THE T³ TERM IN THE HEAT CAPACITY OF AN IDEAL FERMI GAS

1. Premises and result

N noninteracting fermions occupy a fixed volume V. Their density of one-particle states g(ε) includes spin, is proportional to V and does not depend on temperature. It vanishes below some lowest energy and grows no faster than a power of ε. The Fermi energy E_F is the energy below which there are N states, and g(ε) is positive and smooth in a window |ε − E_F| ≤ W. Written without argument, g, g′ and g″ are the values of the function and its derivatives at E_F. Boltzmann's constant is k and the ground-state energy is U₀.

The thermodynamic limit is taken first, at fixed N/V, and the expansion in T afterwards. The result to be derived is, at fixed N,

C_V = γT [1 − (πkT)² K + O(T⁴)],
γ = π²k²g/3,   K = (1/2)(g′/g)² − (7/10) g″/g.   (1)

Both routes use the abbreviation A = π²(kT)²/6.

2. First route: the energy in the grand canonical ensemble

Sommerfeld expansion. A state of energy ε has mean occupation f = 1/(eᶻ + 1), where z = (ε − μ)/kT and μ is the chemical potential. Let φ(ε) be g(ε) times a polynomial, and let Φ(ε) be its integral from the bottom of the spectrum to ε. Integration by parts gives

∫ φ f dε = ∫ Φ(μ + kTz) w(z) dz,   w = −df/dz = 1/[4 cosh²(z/2)],   (2)

with z running over the real axis. The weight w is even, so its odd moments vanish. For the even moments take f as the integration variable, with eᶻ = (1 − f)/f. For |s| < 1, Euler's beta integral and the reflection formula give

∫ exp(sz) w dz = ∫₀¹ (1 − f)^s f^(−s) df = πs/sin(πs) = 1 + π²s²/6 + 7π⁴s⁴/360 + …

The coefficient of sⁿ is the nth moment divided by n!, which is the factor that multiplies (kT)ⁿ times the nth derivative in the Taylor expansion of (2). Since w falls as exp(−|z|), energies outside the window contribute terms exponentially small in W/kT. With 7π⁴(kT)⁴/360 = (7/10)A²,

∫ φ f dε = Φ(μ) + A φ′(μ) + (7/10)A² φ‴(μ) + O(T⁶).   (3)

Particle number. Put φ = g(ε) and μ = E_F + δ. Then Φ(μ) = N + gδ + O(δ²), and (3) must equal N. This requires gδ + Ag′ = 0 at order T², so

δ = −A g′/g + O(T⁴).   (4)

Energy. Put φ = (ε − E_F) g(ε), so that the left side of (3) is U − NE_F, with U the mean energy. Because this φ vanishes at E_F, Φ(μ) has no term linear in δ, and the T⁴ part of δ does not enter U at order T⁴. The three terms of (3) follow from

Φ(μ) = U₀ − NE_F + gδ²/2 + O(δ³),
φ′(μ) = g + 2g′δ + O(δ²),
φ‴(μ) = 3g″ + O(δ).

Their sum is

U − U₀ = Ag + gδ²/2 + 2Ag′δ + (21/10)A²g″ + O(T⁶).   (5)

By (4), the two terms containing δ add up to (1/2 − 2)A²g′²/g = −(3/2)A²g′²/g. Hence

U = U₀ + Ag − 3A²gK + O(T⁶).   (6)

Heat capacity. At fixed N and V the quantities E_F, g and K are constants, and A is proportional to T². Therefore

C_V = dU/dT = (2Ag/T)(1 − 6AK) + O(T⁵).

With A = π²(kT)²/6 and γ = π²k²g/3, this is (1).

3. Second route: the free energy in the canonical ensemble

Here N is sharp, and the partition function is summed over particle-hole excitations, which are bosons. Neither μ nor the Fermi function is used.

The ladder of states. Number the one-particle states, spin included, in ascending order by x = ±1/2, ±3/2, …, so that those with x < 0 are filled in the ground state. Assign to state x the energy E_F + y, where x is the integral of g(ε) from E_F to E_F + y:

x = gy + g′y²/2 + g″y³/6 + …

Inversion of this series gives

y = x/g + a₂x² + a₃x³ + …,
a₂ = −g′/(2g³),   a₃ = (3g′² − gg″)/(6g⁵).   (7)

Let δnₓ be the occupation of state x minus its ground-state value, and define Qⱼ = Σₓ xʲ δnₓ. The Qⱼ commute with one another. Fixed N means Q₀ = 0, and the Hamiltonian is

H = U₀ + Q₁/g + X,   X = a₂Q₂ + a₃Q₃ + …

The term Q₁/g describes equally spaced levels, and X describes the change of the spacing with energy.

Bosons. Continue the ladder to x = ±∞. With c†ₓ and cₓ the fermion creation and annihilation operators, define for m = 1, 2, …

b†ₘ = (1/√m) Σₓ c†ₓ₊ₘ cₓ,
ρ(θ) = Σₘ √m [bₘ exp(imθ) + b†ₘ exp(−imθ)].

We use the bosonization theorem for such a ladder. It states that the bₘ are independent boson operators, that their Fock space is the whole space of states with Q₀ = 0, and that on this space (Mattis–Mandelstam formula)

Σₓ exp(iηx) δnₓ = av[ :exp(iΛ): − 1 ] / [2i sin(η/2)].   (8)

Here Λ is the integral of ρ from θ − η/2 to θ + η/2, av is the average over θ from 0 to 2π, and colons place every b† to the left of every b.

Insert Λ = ηρ + η³ρ″/24 + …, where primes on ρ are θ derivatives. Use av ρ″ = 0 and av :ρρ″: = −av :ρ′²:, and compare powers of η in (8):

Q₁ = (1/2) av :ρ²: = Σₘ m b†ₘbₘ,
Q₂ = (1/3) av :ρ³: = D + D†,   D = Σₘ,ₙ √[mn(m + n)] b†ₘ₊ₙ bₘ bₙ,
Q₃ = (1/4) av :(ρ⁴ + ρ′²): − Q₁/4.   (9)

Equal spacing. For X = 0 the system is a set of oscillators with energies m/g. Put τ = gkT, which grows in proportion to V, so that sums over m become integrals. Mode m has occupation νₘ = 1/[exp(m/τ) − 1]. The Bose integrals give

Σ m νₘ = π²τ²/6,   Σ m³νₘ = π⁴τ⁴/15,   (10)

and the free energy of the oscillators is

kT Σ ln[1 − exp(−m/τ)] = −(π²/6) τ kT = −Ag.

Let ⟨…⟩ be the thermal average over these oscillators. Because X commutes with Q₁, the full free energy F has the cumulant expansion

F = U₀ − Ag + ⟨X⟩ − (⟨X²⟩ − ⟨X⟩²)/(2kT) + …   (11)

Counting powers. By Wick's theorem, a joint cumulant of r operators Qⱼ is a sum of connected diagrams with r vertices and L lines. Each line supplies a factor τ, and so does each of the L − r + 1 free mode sums. A leading vertex of Qⱼ with p fields carries j + 1 − p derivatives, each worth another τ, and the values of p add up to twice the number of lines. The cumulant is thus of order τ^(1 + Σj).

Since aⱼ is proportional to V^(−j), this order is extensive. Lower powers of τ, such as that from the term −Q₁/4 in (9), drop out in the thermodynamic limit. With its prefactor (kT)^(1 − r), the cumulant enters F at order T^(2 + Σ(j − 1)).

The substitution b → −b leaves the oscillator weight unchanged and multiplies Qⱼ by (−1)^(j − 1). All odd powers of T therefore vanish, and ⟨Q₂⟩ = 0. At order T⁴ two terms remain: a₃⟨Q₃⟩ and −a₂²⟨Q₂²⟩/(2kT).

The mean of Q₃. From (10), ⟨:ρ²:⟩ = 2Σ m νₘ = π²τ²/3 and ⟨:ρ′²:⟩ = 2Σ m³νₘ = 2π⁴τ⁴/15. Wick's theorem gives ⟨:ρ⁴:⟩ = 3⟨:ρ²:⟩² = π⁴τ⁴/3. Hence

⟨Q₃⟩ = (1/12 + 1/30) π⁴τ⁴ = 7π⁴τ⁴/60.   (12)

The variance of Q₂. The average ⟨DD†⟩ has two pairings, which differ by the exchange of m and n. The average ⟨D†D⟩ is equal to it, because νₘ₊ₙ(1 + νₘ)(1 + νₙ) = (1 + νₘ₊ₙ)νₘνₙ. Thus

⟨Q₂²⟩ = 4 Σₘ,ₙ mn(m + n) νₘ₊ₙ (1 + νₘ)(1 + νₙ).

Put u = m/τ and v = n/τ. Write νₘ = exp(−u/2)/[2 sinh(u/2)] and 1 + νₘ = exp(u/2)/[2 sinh(u/2)]. The exponentials cancel, leaving

⟨Q₂²⟩ = 4τ⁵J,   J = ∫₀^∞ ∫₀^∞ h(u) h(v) h(u + v) du dv,   h(u) = u/[2 sinh(u/2)].

As h is even, the integrand is unchanged by permutations of u, v and −u − v and by a common change of sign. These maps preserve area and carry the first quadrant onto each of the six sectors bounded by the lines u = 0, v = 0 and u + v = 0. So J is one sixth of the integral over the plane.

Differentiating the standard integral ∫₀^∞ sin(su) du/sinh(u/2) = π tanh(πs) with respect to s shows that the Fourier transform of h is π²/cosh²(πs). The convolution theorem and the substitution q = tanh(πs) give

J = (1/6)(1/2π) ∫ π⁶ ds/cosh⁶(πs) = (π⁴/12) ∫₋₁¹ (1 − q²)² dq = 4π⁴/45.

Therefore

⟨Q₂²⟩ = 16π⁴τ⁵/45.   (13)

Assembly. Insert (7), (12) and (13) in (11). The T⁴ part of F is

π⁴(kT)⁴ [(7/360)(3g′²/g − g″) − (2/45) g′²/g] = π⁴(kT)⁴ [g′²/(72g) − 7g″/360].

This equals A²gK, so

F = U₀ − Ag + A²gK + O(T⁶).   (14)

Then C_V = −T ∂²F/∂T² = (2Ag/T)(1 − 6AK) + O(T⁵), which is again (1).

4. The free gas, with a model of n-type SrTiO₃

For g(ε) proportional to ε^p, with p > −1 and ε measured from the band edge, g′/g = p/E_F and g″/g = p(p − 1)/E_F². Hence K = p(7 − 2p)/(10E_F²).

A parabolic band in three dimensions has p = 1/2, g = 3N/(2E_F) and K = 3/(10E_F²). With T_F = E_F/k and t = T/T_F,

C_V = (π²/2) Nk t [1 − 3π²t²/10 + O(t⁴)].   (15)

The unexpanded heat capacity of this band follows from the integrals

I(j) = [1/Γ(j + 1)] ∫₀^∞ zʲ dz/[exp(z − ξ) + 1],   ξ = μ/kT,

which obey dI(j)/dξ = I(j − 1). The number condition is I(1/2) = 4/(3√π t^(3/2)), and the energy is U = (3/2)NkT I(3/2)/I(1/2). Fixed N requires T dξ/dT = −(3/2) I(1/2)/I(−1/2), so

C_V/(Nk) = (15/4) I(3/2)/I(1/2) − (9/4) I(1/2)/I(−1/2).   (16)

Model the conduction electrons of n-type SrTiO₃ as an ideal gas in one spin-degenerate parabolic band, with an assumed mass m* = 2 mₑ, where mₑ is the free-electron mass. The numbers below belong to this model. At a density N/V = 2 × 10¹⁸ cm⁻³,

E_F = (1/2)(ħ²/m*)(3π²N/V)^(2/3) = 2.89 meV,   T_F = 33.6 K.

The room-temperature lattice constant 3.905 Å (compiled value, Zhang 2017) makes this density 1.19 × 10⁻⁴ electrons per cubic cell. Per mole of cells, γ = 1.45 × 10⁻⁴ J/(mol K²), and the coefficient of T³ is −3π²γ/(10T_F²) = −3.82 × 10⁻⁷ J/(mol K⁴).

The table gives the fractional deficit 1 − C_V/(γT) in percent.

t       T (K)    from (15)    from (16)
0.02    0.672    0.118    0.119
0.05    1.68    0.740    0.756
0.1    3.36    2.96    3.30

5. What each route assumes

Both routes. The fermions are independent, and their spectrum is fixed as T changes. The density of states is positive and smooth around E_F, which excludes a band edge, a gap or a van Hove singularity there. The order of limits makes (1) an asymptotic expansion: N → ∞ at fixed N/V is taken first, and kT is then small against W and the energy scale on which g(ε) varies. For the parabolic band this means t ≪ 1, with N → ∞ taken first.

First route. The gas is in the grand canonical ensemble, so the states are occupied independently, and the mean particle number is held fixed by adjusting μ. Identifying the result with the heat capacity of a closed system uses the equivalence of ensembles in the thermodynamic limit. The expansion (3) may be differentiated term by term, since derivatives of (2) with respect to T or μ are integrals of the same type.

The constraint on N enters through (4). If μ is held at E_F instead, then T dS = d(U − E_F N), with S the entropy, and (5) with δ = 0 gives the thermal part of U − E_F N. The heat capacity at fixed μ therefore has the form (1) with K replaced by −(7/10)g″/g. The term (1/2)(g′/g)² is thus due to the constraint. For the parabolic band it supplies 1/8 of the coefficient 3/10, and the curvature term supplies 7/40.

The two terms reinforce each other only for 0 < p < 1 and otherwise compete, as the plot of their contributions to KE_F² for g(ε) proportional to ε^p shows. The constraint term p²/2 is never negative, while the curvature term −7p(p − 1)/10, which alone remains at fixed μ, changes sign at p = 0 and p = 1. Their sum is positive for 0 < p < 7/2, and in this range the T³ term lowers C_V below γT at fixed N.

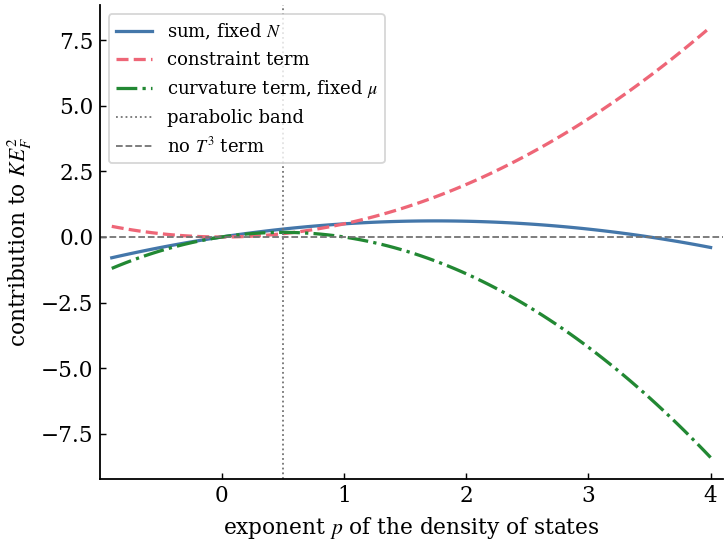

Second route. The particle number is the same in every state of the sum, so no equivalence of ensembles is needed. The spectrum is represented by the smooth ladder (7), and the bosonization theorem requires this ladder to be unbounded. A particle or hole outside the window costs an energy of at least W, and the route assumes that such excitations leave the power series in T unchanged. It also takes the cumulant series (11) term by term as an asymptotic series that may be differentiated.

The chemical potential is an output of this route. Since ∂U₀/∂N = E_F and ∂E_F/∂N = 1/g, equation (14) gives μ = ∂F/∂N = E_F − Ag′/g + O(T⁴), which is (4). Likewise U = F − T ∂F/∂T reproduces (6), so the two ensembles give the same extensive energy through order T⁴.